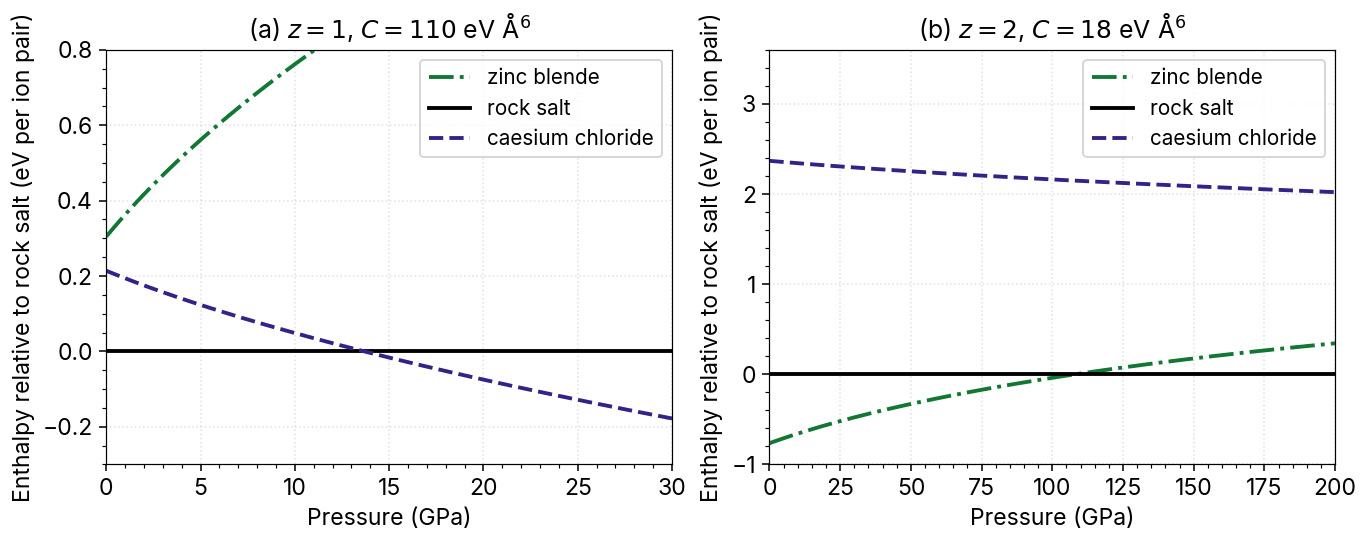

Three crystal structures are competing here, and each of them wins somewhere in this picture. The black line is rock salt, where every ion has six neighbours of opposite charge. It lies flat at zero because we measure the other two against it. Green is zinc blende, with four neighbours; dashed blue is caesium chloride, with eight. At any pressure, the lowest line is the stable choice among these three.

These are model ionic crystals, not particular compounds: point charges, short-range repulsion, and a van der Waals attraction between like ions whose strength is $C$. Thermal motion is left out. On the left the ions carry charge $\pm1$, on the right $\pm2$, and $C$ is smaller.

Start on the left, at zero pressure. Black is lowest, so rock salt wins. Now follow the blue line down until it goes under the black one, and read the pressure there. From that point on, eight neighbours beat six.

Why does blue fall while green climbs? Enthalpy is $H = U + PV$, with $U$ the energy, $P$ the pressure and $V$ the volume. The slope of each line is therefore a volume difference:

$$\frac{d\,\Delta H}{dP} = \Delta V$$

A falling line means a structure more compact than rock salt. A rising line means a roomier one. You can measure volumes with a ruler on this slide.

Let's do that on the right, where the winner at zero pressure is green. Zinc blende starts near $-0.76$ eV and has reached about $-0.52$ eV at 25 GPa. That is a slope of $0.24/25 \approx 0.0096$ eV per GPa. One eV per GPa is 160 Å³, so zinc blende takes up about 1.5 Å³ more per ion pair than rock salt.

With that slope we can predict the transition. To pay off 0.76 eV at 0.0096 eV per GPa takes about 80 GPa. Now look at where green really meets black. It holds out a good deal longer than that.

The reason is in the bend of the curve. Between 100 and 125 GPa, green gains only about 0.12 eV, half of what it gained in the first 25. So the volume difference has halved too. The roomier crystal gives up more volume under pressure, and as it does, pressure has less and less to hold against it.

Now the part I find most instructive. Compare the left edges of the two panels, and mind the different vertical scales. Going from left to right, green drops from above black to below it, and blue shoots up by more than 2 eV. Yet if you fix the distance between neighbouring opposite ions, the electrostatic energy favours caesium chloride, then rock salt, then zinc blende. Doubling the charges makes that energy four times as large. Why does the structure with the weakest electrostatic sum come out on top?

Because the distance isn't fixed. Stronger attraction pulls the ions in to where repulsion is expensive, and every extra neighbour adds to the bill. With only four neighbours, zinc blende can draw its ions closer together, and the shorter distance more than makes up for the poorer sum. The smaller $C$ pushes the same way, since the attraction it weakens helps the compact structures most. The two panels change both inputs at once, so they don't tell you how much each contributes.

Can pressure rescue caesium chloride on the right? Its line does slope the right way. But over the whole 200 GPa it comes down by only 0.35 eV, with 2.0 eV still to go. At that average rate it would need more than 1100 GPa beyond the edge of the slide, and the line is getting flatter.

So when you compare structures under pressure, ask two questions. How large is the energy gap at the start? And how much volume does the denser structure save, all the way up to the crossing? Pressure always backs the compact crystal, but the gap decides how long it has to wait.

Time and hardware: the calculation behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
